# Worst overlay error of a square die in a hybrid bond

## Question

A square die of side $a$ is bonded face to face to a wafer. The pads of die and wafer share one nominal layout, described in a common frame seen from above. The origin is the die centre, and the axes are parallel to the die sides.

For a pad pair with nominal position $(x,y)$, the wafer pad sits at $(x,y)$. The position of the die pad follows from $(x,y)$ by three operations about the origin, in this order:

1. a rotation by the angle $\theta$, positive when counterclockwise;
2. an isotropic scaling by the factor $1+s$, so that $s>0$ means a die that is too large;
3. a translation by the vector $\mathbf t=(t_x,t_y)$.

The misalignment $\mathbf d$ is the position of the die pad minus that of the wafer pad. Pads are treated as points that may lie anywhere on the die, its edges and corners included.

| Quantity | Symbol | Value |
|---|---|---|
| Side of the die | $a$ | 10 mm |
| Translation along $x$ | $t_x$ | 60 nm |
| Translation along $y$ | $t_y$ | 80 nm |
| Rotation | $\theta$ | 12 µrad |
| Scaling error | $s$ | 5 ppm |
| Misalignment budget, part (e) | $B$ | 200 nm |

**(a)** Let $R$ be the radius of the circle circumscribed about the die. Show that, to first order in $\theta$ and $s$, the largest misalignment in the disk bounded by this circle is

$$D=|\mathbf t|+R\sqrt{\theta^2+s^2},$$

and find where it occurs.

**(b)** Calculate $D$ and the position of the worst point. Decide whether this point belongs to the die.

**(c)** Calculate the largest misalignment on the square die itself.

**(d)** The length $|\mathbf t|$ is now known, but the direction of $\mathbf t$ is not. Between which limits does the largest misalignment on the die lie?

**(e)** The misalignment must stay within the budget $B$ everywhere on the die, for every direction of $\mathbf t$. Find the largest permitted $|\theta|$ if $|\mathbf t|$ and $s$ keep their values.

## Solution

### (a) Formula for the disk

Write positions and displacements as complex numbers: $z=x+iy$, $\tau=t_x+it_y$ and $d=d_x+id_y$. A counterclockwise rotation by $\theta$ is multiplication by $e^{i\theta}$, so the stated operations give

$$d=\tau+(1+s)e^{i\theta}z-z=\tau+\left[(1+s)e^{i\theta}-1\right]z.$$

Separate the first-order part of the bracket:

$$(1+s)e^{i\theta}-1=\kappa+\varepsilon,\qquad \kappa=s+i\theta,$$

$$\varepsilon=(1+s)\left(e^{i\theta}-1-i\theta\right)+is\theta .$$

The remainder $\varepsilon$ is of second order in the small quantities. Without it,

$$d=\tau+\kappa z,$$

or in components

$$d_x=t_x+s\,x-\theta\,y,\qquad d_y=t_y+\theta\,x+s\,y .$$

Now use polar forms: $z=re^{i\varphi}$, $\tau=|\mathbf t|e^{i\alpha}$ and $\kappa=|\kappa|e^{i\beta}$, with $|\kappa|=\sqrt{\theta^2+s^2}$. The two contributions to $d$ have lengths $|\mathbf t|$ and $|\kappa|r$ and enclose the angle $\varphi+\beta-\alpha$. Hence

$$|d|^2=|\mathbf t|^2+|\kappa|^2r^2+2|\mathbf t||\kappa|r\cos(\varphi+\beta-\alpha).$$

Since the cosine is at most 1 and $r\le R$,

$$|d|\le|\mathbf t|+|\kappa|r\le|\mathbf t|+|\kappa|R=D .$$

If $\mathbf t\neq0$ and $\kappa\neq0$, both inequalities become equalities at one point of the disk:

$$r=R,\qquad \varphi^*=\alpha-\beta .$$

There the displacement from rotation and scaling is parallel to the translation. If $\mathbf t=0$ and $\kappa\neq0$, every point of the circle reaches $D$. If $\kappa=0$, every point of the disk does.

**Size of the omitted term.** The integral form of the Taylor remainder gives $|e^{i\theta}-1-i\theta|\le\theta^2/2$. For $1+s>0$ the omitted displacement therefore satisfies

$$|\varepsilon z|\le R\left[(1+s)\frac{\theta^2}{2}+|s\theta|\right].$$

With the radius calculated in (b), the right-hand side is 9.3 × 10⁻⁴ nm. By the triangle inequality, the first-order maximum differs from that of the full map by no more than this length.

### (b) Numbers for the circumscribed circle

The radius is half the diagonal of the die:

$R=a/\sqrt2=$ 7.07 mm.

The length of the translation is

$|\mathbf t|=\sqrt{t_x^2+t_y^2}=$ 100 nm.

A rotation of 1 µrad displaces a point by 1 nm for each millimetre of distance from the centre, and so does a scaling error of 1 ppm. In this unit

$|\kappa|=\sqrt{\theta^2+s^2}=$ 13 nm/mm.

The contribution of rotation and scaling at the circle, denoted $\rho$, is

$\rho=R|\kappa|=$ 7.07 mm × 13 nm/mm = 91.9 nm.

The largest misalignment in the disk follows:

$D=|\mathbf t|+\rho=$ 100 nm + 91.9 nm = **191.9 nm**.

For the position, $t_x$, $t_y$, $s$ and $\theta$ are all positive, so both phases lie in the first quadrant:

- $\alpha=\arctan(t_y/t_x)=$ 53.1°
- $\beta=\arctan(\theta/s)=$ 67.4°
- $\varphi^*=\alpha-\beta=$ −14.3°

The worst point of the disk has the coordinates

- $x^*=R\cos\varphi^*=$ 6.85 mm
- $y^*=R\sin\varphi^*=$ −1.74 mm

The die ends at $x=a/2=$ 5 mm. Since $x^*>a/2$, the worst point lies outside the die. For the die, $D$ is thus an upper bound that is not reached with this translation vector.

### (c) Largest misalignment on the square

The maximum over the square is found at a corner. To see this, write any point of the square as a weighted mean of the corners $z_k$:

$$z=\sum_k\lambda_kz_k,\qquad \lambda_k\ge0,\qquad \sum_k\lambda_k=1 .$$

Because $d=\tau+\kappa z$, the same weights give $d(z)=\sum_k\lambda_k\,d(z_k)$. The triangle inequality then yields

$$|d(z)|\le\sum_k\lambda_k|d(z_k)|\le\max_k|d(z_k)| .$$

It remains to evaluate the component formulas of (a) at the four corners:

| Corner $(x,y)$ | $d_x$ in nm | $d_y$ in nm | Length of $\mathbf d$ in nm |
|---|---|---|---|
| $(+a/2,+a/2)$ | 25 | 165 | 167 |
| $(+a/2,-a/2)$ | 145 | 115 | 185 |
| $(-a/2,+a/2)$ | −25 | 45 | 51.5 |
| $(-a/2,-a/2)$ | 95 | −5 | 95.1 |

The largest misalignment on the die is **185.1 nm**, at the corner $(+a/2,-a/2)$. It lies 6.9 nm below the bound $D$.

### (d) Unknown direction of the translation

All corners have $r=R$, and their directions are spaced by $\pi/2$. Let $\delta$ be the angle between the direction $\varphi^*=\alpha-\beta$ and the nearest corner direction, so that $0\le\delta\le\pi/4$. The expression for $|d|^2$ in (a) is largest at this nearest corner, which gives

$$D_{\text{die}}=\sqrt{|\mathbf t|^2+\rho^2+2|\mathbf t|\rho\cos\delta}.$$

For the translation vector of part (c), $\delta=$ 30.7°, and the formula returns 185.1 nm, in agreement with the table.

When the direction $\alpha$ of the translation runs through a full turn, $\delta$ takes all values from 0 to $\pi/4$. Therefore

$$\sqrt{|\mathbf t|^2+\rho^2+\sqrt2\,|\mathbf t|\rho}\;\le\;D_{\text{die}}\;\le\;|\mathbf t|+\rho .$$

In numbers, $D_{\text{die}}$ lies between **177.3 nm** and **191.9 nm**.

The upper limit is reached when $\alpha-\beta$ points to a corner. One such direction is $\alpha=\beta-\pi/4=$ 22.4°, for which the corner $(+a/2,-a/2)$ is the worst point of the whole disk. With an unknown direction of $\mathbf t$, the circumscribed circle thus gives the smallest bound that holds for the die in every case.

### (e) Permitted rotation

By (d), the largest misalignment over all directions of $\mathbf t$ equals $D$. The requirement is therefore both necessary and sufficient in the form

$$|\mathbf t|+R\sqrt{\theta^2+s^2}\le B .$$

It can be met if the budget covers translation and scaling alone. Here

$|\mathbf t|+R|s|=$ 135 nm,

which is less than $B=$ 200 nm. Subtracting $|\mathbf t|$, dividing by $R$ and squaring gives

$$|\theta|\le\theta_{\max}=\sqrt{\left(\frac{B-|\mathbf t|}{R}\right)^2-s^2}.$$

The first term under the root contains

$(B-|\mathbf t|)/R=$ 100 nm / 7.07 mm = 14.1 nm/mm,

and $s$ corresponds to 5 nm/mm. The result is

$\theta_{\max}=$ **13.2 µrad**.

The given rotation of 12 µrad is below this limit, so the die meets the budget for every direction of the translation.

The rotation $|\theta|$ is varied in the figure, which shows the two limits of $D_{\text{die}}$ from (d) for $a=$ 10 mm, $|\mathbf t|=$ 100 nm and $s=$ 5 ppm. The upper limit meets the budget at $\theta_{\max}=$ 13.2 µrad, and the lower limit meets it at a larger rotation. Between these two crossings, the direction of $\mathbf t$ decides whether the die stays within the budget.

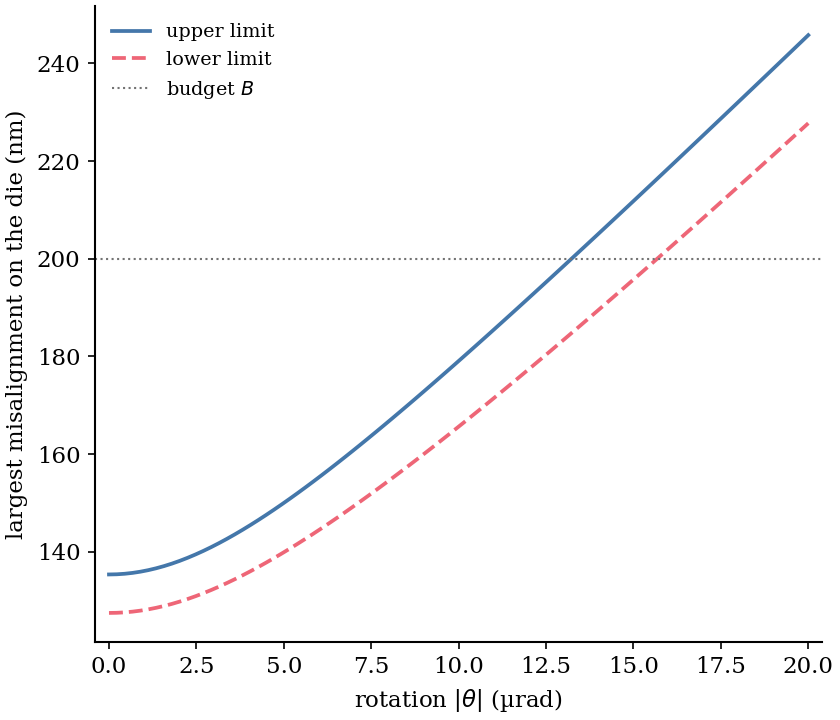

## Results

| Part | Quantity | Value |
|---|---|---|
| (b) | Largest misalignment in the circumscribed disk | 191.9 nm |
| (c) | Largest misalignment on the die for the given $\mathbf t$ | 185.1 nm |
| (d) | Limits for unknown direction of $\mathbf t$ | 177.3 nm to 191.9 nm |
| (e) | Largest permitted rotation | 13.2 µrad |